Dear colleague,

The integral gain at which a throttle-valve pressure loop starts to oscillate, and the period of that oscillation, determine the volume of the chamber, the lag of the gauge and the slope of the valve characteristic, provided you record them at two proportional gains at each of two gas flows. I derive this here for an argon sputtering chamber held at P = 0.3 Pa by a throttle valve in front of a turbopump. I then carry the errors of the readings through to the parameters, and from there to the pressure at which a given controller setting becomes unstable. The readings are made for the exercise and rounded as data are, so everything inferred from them describes a model chamber.

1. The readings

I count the valve opening as a fraction of full travel, positive towards open. Let u be its departure from the steady value, and m the gauge reading minus the set point. The proportional-integral controller obeys

u = kp m + ki z,   dz/dt = m,   (1)

with kp ≥ 0 and ki > 0, so a reading above the set point opens the valve. In each run you fix kp and raise ki until a small oscillation neither grows nor decays. I call this threshold value κ and the period τ. Below, kp is in 1/Pa, κ in 1/(Pa s) and τ in s. The product κτ², in s/Pa, will serve as a check.

First series, argon throughput Q = 0.060 Pa m³/s:

kp = 0:   κ = 16.3,   τ = 1.10,   κτ² = 19.7
kp = 1:   κ = 30.2,   τ = 0.791,   κτ² = 18.9
kp = 2:   κ = 45.9,   τ = 0.661,   κτ² = 20.1
kp = 4:   κ = 73.8,   τ = 0.517,   κτ² = 19.7

Second series, same pressure, throughput Q′ = 0.030 Pa m³/s:

kp = 0:   κ = 7.21,   τ = 1.56,   κτ² = 17.5
kp = 4:   κ = 60.6,   τ = 0.540,   κτ² = 17.7

Each κ has a relative standard deviation ε(κ) = 2 % and each τ has ε(τ) = 1 %, rounding included. These errors are independent. I treat the pressure, the throughputs and kp as free of error. The unknowns are the chamber volume V, the gauge time constant Tg and the change g of pumping speed per unit opening.

2. The model

The argon is an ideal gas of uniform pressure and fixed temperature. It enters at a constant throughput, referred to that temperature, and leaves through the valve, with no other source or sink. The effective pumping speed of valve and pump together is independent of pressure and follows the command without delay; near the operating point it is S + gu, with g > 0. The gauge responds as a first-order lag whose time constant depends on neither pressure nor flow. Departures from the steady state are small enough to be kept to first order, and the valve stays clear of its stops.

With the true pressure written as P + p, the gas balance is

V dp/dt = Q − (S + gu)(P + p).

The steady state requires S = Q/P, which is 0.200 m³/s in the first series. Dropping the second-order product of u and p leaves

dp/dt = −p/T − (gP/V)u,   T = V/S,   (2)

where T is the time constant of the chamber with the valve held still. The gauge obeys

Tg dm/dt = p − m.   (3)

Expressed as changes of pumping speed, the controller gains are g kp and g ki. They enter (2) multiplied by P/V, so I define

Kp = g kp P/V,   Ki = g ki P/V,   (4)

in 1/s and 1/s² respectively. For solutions proportional to exp(λt), equations (1) and (2) give (λ + 1/T)p = −(Kp + Ki/λ)m, and (3) gives p = (1 + λTg)m. Eliminating p and multiplying by λ/Tg yields

λ³ + c₂λ² + c₁λ + c₀ = 0,   (5)

c₂ = 1/T + 1/Tg,   c₁ = (1/T + Kp)/Tg,   c₀ = Ki/Tg.

3. The stability limit

The loop is stable when all three roots have negative real parts. The cubic is positive at λ = 0 and tends to −∞ for large negative λ, so it has a negative real root −ρ and can be written as (λ + ρ)(λ² + 2μλ + n). Comparing coefficients gives c₂ = ρ + 2μ, c₁ = n + 2μρ and c₀ = ρn, and hence

c₂c₁ − c₀ = 2μ(ρ² + c₁).   (6)

The two remaining roots have the positive product n = c₀/ρ and the sum −2μ. Both therefore have negative real parts if and only if μ > 0. Since ρ² + c₁ is positive, (6) makes this equivalent to c₂c₁ > c₀, that is, to

Ki < (1/T + 1/Tg)(1/T + Kp).   (7)

The right side grows without bound as Tg → 0, so in this model the gauge lag is what makes the limit finite. At equality μ = 0, ρ = c₂ and n = c₁. The roots are then −c₂ and ±iω, with

ω² = (2π/τ)² = (1/T + Kp)/Tg.   (8)

This pair of roots is the sustained oscillation that the readings record.

4. Inverting the first series

I introduce the rates a = 1/T and b = 1/Tg and the three combinations

Σ = a + b,   Π = ab,   G = gP/S.   (9)

By (2), a fixed extra opening u lowers the steady pressure by Gu. From (4), Kp = aG kp and Ki = aG ki, so the coefficients of (5) are c₂ = Σ, c₁ = Π(1 + G kp) and c₀ = ΠG ki. The threshold (7) and the frequency (8) become

κ = Σ(kp + 1/G),   ω² = Π(1 + G kp).   (10)

These relations offer two checks that need no parameter values. First, κτ² = 4π²Σ/(ΠG) must be constant within a series. Each value of this product has the relative standard deviation √[ε(κ)² + 4ε(τ)²] = 2.8 %. The four values of the first series have a sample standard deviation of 2.5 %, and the two of the second series differ by 0.7 %, both within that error.

Second, κ must be linear in kp. Let κ₀ and τ₀ be the readings at kp = 0, and κ₁ the threshold at the highest proportional gain, k = 4 Pa⁻¹. With y = kp/k, the line through the end points is (1 − y)κ₀ + yκ₁. A middle reading κ differs from it with the variance ε(κ)²[κ² + (1 − y)²κ₀² + y²κ₁²]. The line gives 30.7 and 45.0 Pa⁻¹ s⁻¹ for the two middle rows, and the readings miss it by 0.6 and 0.7 standard deviations. The data pass both checks.

I now use κ₀, κ₁ and τ₀ for the inversion, the other readings of this series having served as checks. From (10),

Σ = (κ₁ − κ₀)/k,   Π = (2π/τ₀)²,   G = Σ/κ₀.   (11)

The values are Σ = 14.38 s⁻¹, Π = 32.6 s⁻² and G = 0.882 Pa. The valve slope follows at once as g = GS/P = GQ/P². The rates a and b have the sum Σ and the product Π, so they are the two numbers

(Σ − D)/2 and (Σ + D)/2,   D = √(Σ² − 4Π).   (12)

Equation (12) does not say which number belongs to the chamber. With V = ST, the two assignments are

Branch I:   T = 354 ms,   Tg = 86.6 ms,   V = 0.0708 m³;
Branch II:   T = 86.6 ms,   Tg = 354 ms,   V = 0.0173 m³.

Exchanging a and b at fixed G leaves every coefficient of (5) unchanged. No measurement of thresholds, periods or decay rates at this operating point can therefore separate the branches, however precise it is. The second series will do so, once the errors are known.

5. How the errors carry through

The error of κ has a direct meaning in terms of the oscillation you watch. By (10), the left side of (6) equals Σω²(1 − ki/κ), where ω is the threshold frequency. To first order in 1 − ki/κ, I may put ρ = Σ on the right side. The amplitude varies as exp(−μt), so its logarithm falls in one period by

μτ = [πΣω/(Σ² + ω²)](1 − ki/κ).

For the first row of the first series, locating κ to 2 % thus means resolving an amplitude change of 2.2 % per period.

For the propagation I write dX for a small error in X, δX = dX/X for the relative error and ε(X) for the standard deviation of δX, and I work to first order. With h = κ₀/(κ₁ − κ₀) = 0.283, differentiating (11) gives

δΣ = (1 + h)δκ₁ − hδκ₀,
δΠ = −2δτ₀,
δG = (1 + h)(δκ₁ − δκ₀).   (13)

Independent errors add in quadrature, so

ε(Σ) = ε(κ)√[(1 + h)² + h²] = 2.6 %,
ε(Π) = 2ε(τ) = 2.0 %,
ε(g) = ε(G) = √2 (1 + h)ε(κ) = 3.6 %.

The errors of Σ and Π are independent, because they come from different readings. Equation (10) also gives h = 1/(Gk), so raising k brings ε(Σ) down towards ε(κ), but not below it.

For the rates, the definitions (9) give da + db = dΣ and b da + a db = dΠ. For a ≠ b the solution is

da = (dΠ − a dΣ)/(b − a),   db = (b dΣ − dΠ)/(b − a).   (14)

With r = a/b = Tg/T, δT = −δa and δTg = −δb, this becomes

δT = [(1 + r)δΣ − δΠ]/(1 − r),
δTg = [rδΠ − (1 + r)δΣ]/(1 − r).   (15)

Squaring and averaging gives the variances and the covariance:

ε(T)² = [(1 + r)²ε(Σ)² + ε(Π)²]/(1 − r)²,
ε(Tg)² = [(1 + r)²ε(Σ)² + r²ε(Π)²]/(1 − r)²,
cov(δT, δTg) = −[(1 + r)²ε(Σ)² + rε(Π)²]/(1 − r)².   (16)

On branch I, r = 0.245, ε(T) = 5.1 % and ε(Tg) = 4.4 %. Replacing r by 1/r exchanges the two lines of (15), so on branch II these errors change places. The correlation coefficient, the covariance divided by ε(T)ε(Tg), is −0.92. The product T·Tg = 1/Π is consequently better known than either factor, and a quantity computed from both time constants must be given its error with the covariance included.

The denominator 1 − r shows where the inversion is ill conditioned: the errors in (16) diverge as the two time constants approach each other. In (12) this is the approach of D to zero, and an error that made D² negative would leave no real solution. The first-order treatment therefore requires D² to exceed its own standard deviation, √[4Σ⁴ε(Σ)² + 16Π²ε(Π)²], by a clear margin. Here the ratio is 6.8. The slope g is found without (12), so it is the same on both branches and its error carries no factor 1/(1 − r).

6. The second flow selects the branch

Primes denote the second series, and f = Q′/Q = 0.50. At the same pressure the pumping speed is fS, so the chamber rate becomes fa while the gauge rate stays b. Hence

Σ′ = fa + b,   Π′ = fΠ.   (17)

The second relation is the same on both branches. It predicts τ₀′ = τ₀/√f = 1.56 s, which agrees with the reading of 1.56 s within the relative standard deviation √2 ε(τ) of their ratio. This checks the scaling with flow, but leaves the branch open.

The first relation depends on which rate has been reduced. By (14), the predicted Σ′ has the error

dΣ′ = [(b − fa)dΣ − (1 − f)dΠ]/(b − a).   (18)

With a and b assigned according to each branch, and with ± marking one standard deviation, the predictions are

Branch I:   Σ′ = 12.96 ± 0.44 s⁻¹;
Branch II:   Σ′ = 8.60 ± 0.13 s⁻¹.

The second series itself gives, through (11) and (13),

Σ′ = (κ₁′ − κ₀′)/k = 13.35 ± 0.31 s⁻¹.

This value does not involve g, so the comparison holds even if the valve slope differs at the new opening. The errors of the two series are independent and add in quadrature. The measured Σ′ lies 0.7 standard deviations from branch I and 14 from branch II. I therefore reject branch II and obtain

T = 354 ± 18 ms in the first series,
Tg = 86.6 ± 3.8 ms,
V = 0.0708 ± 0.0036 m³,
g = 0.588 ± 0.021 m³/s per unit opening.

Since V = QT/P, the volume has the relative error of T. A calibration factor common to both throughputs would multiply V and g, and would leave T, Tg and the choice of branch unchanged.

The second series also yields the valve slope at the lower speed, g′ = Q′Σ′/(κ₀′P²) = 0.617 ± 0.020 m³/s. It differs from g by 1.0 standard deviations, so the data are compatible with a constant slope between S and fS.

7. The pressure at which fixed gains fail

I now take g to be constant, keep the throughput of the first series and the gains kp and ki, and move the set point to xP. The steady pumping speed becomes S/x and the chamber time constant xT. By (4), Kp and Ki both grow in proportion to x, and by (9), G becomes x²G. With T and G still denoting their values at x = 1, the condition (7) reads

ki < [1/(xT) + 1/Tg][kp + 1/(x²G)].   (19)

Both brackets decrease with x, and their product falls from infinity to kp/Tg as x runs from 0 to ∞. A setting with ki ≤ kp/Tg is therefore stable at every pressure at which the premises hold. For ki > kp/Tg there is a single value x* at which (19) becomes an equality, and the loop is unstable above it.

Take kp = 1 Pa⁻¹ and ki = 20 Pa⁻¹ s⁻¹. This setting is stable at x = 1, where the threshold is 30.7 Pa⁻¹ s⁻¹, but it exceeds kp/Tg = 11.6 Pa⁻¹ s⁻¹. Solving (19) as an equality gives x* = 1.52. The pumping speed there is 0.132 m³/s, between the speeds of the two series. Equation (10), with Π/x* and x*²G in place of Π and G, gives a period of 0.778 s at the onset.

To find the error of x*, I take the logarithm of the equality and differentiate at fixed gains:

−w(δT + δx*) − (1 − w)δTg − v(δG + 2δx*) = 0,

where w = r/(r + x*) and v = 1/(1 + x*²G kp). By (15), the terms in δT and δTg combine to αδΣ + βδΠ, with

α = (1 − 2w)(1 + r)/(1 − r),   β = [w − r(1 − w)]/(1 − r).

Inserting (13) expresses the result through the three independent readings, which takes care of all the correlations:

δx* = {(α − v)(1 + h)δκ₁ + [v(1 + h) − αh]δκ₀ − 2βδτ₀}/(w + 2v).   (20)

The coefficients of δκ₁, δκ₀ and δτ₀ are 1.39, 0.107 and 0.239. Adding the three contributions in quadrature gives ε(x*) = 2.8 %, which is smaller than the relative error of either time constant. The loop with this setting thus becomes unstable at

x*P = 0.456 ± 0.013 Pa.

Branch II, which fits the first series equally well, would have put the limit at 0.385 Pa, so the second flow is needed for this prediction too. Of the variance of x* given by (20), 99 % comes from κ₁. 

The two branches give the same threshold at the pressure of the readings, P = 0.3 Pa, but branch II gives the lower one at every higher set point. The figure shows the right side of (19) against xP for each branch, with kp = 1 Pa⁻¹, Q = 0.060 Pa m³/s and g held fixed. The loop is unstable where the curve lies below the chosen ki = 20 Pa⁻¹ s⁻¹, which happens beyond 0.456 Pa on branch I and would happen beyond 0.385 Pa on branch II.

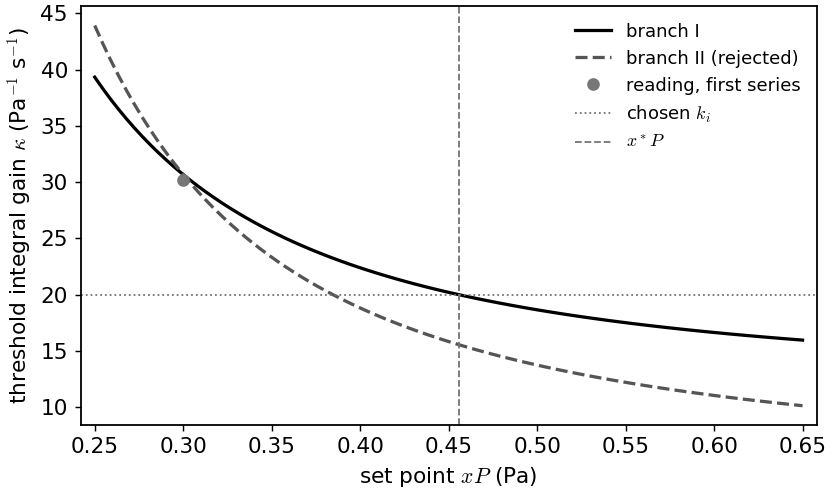

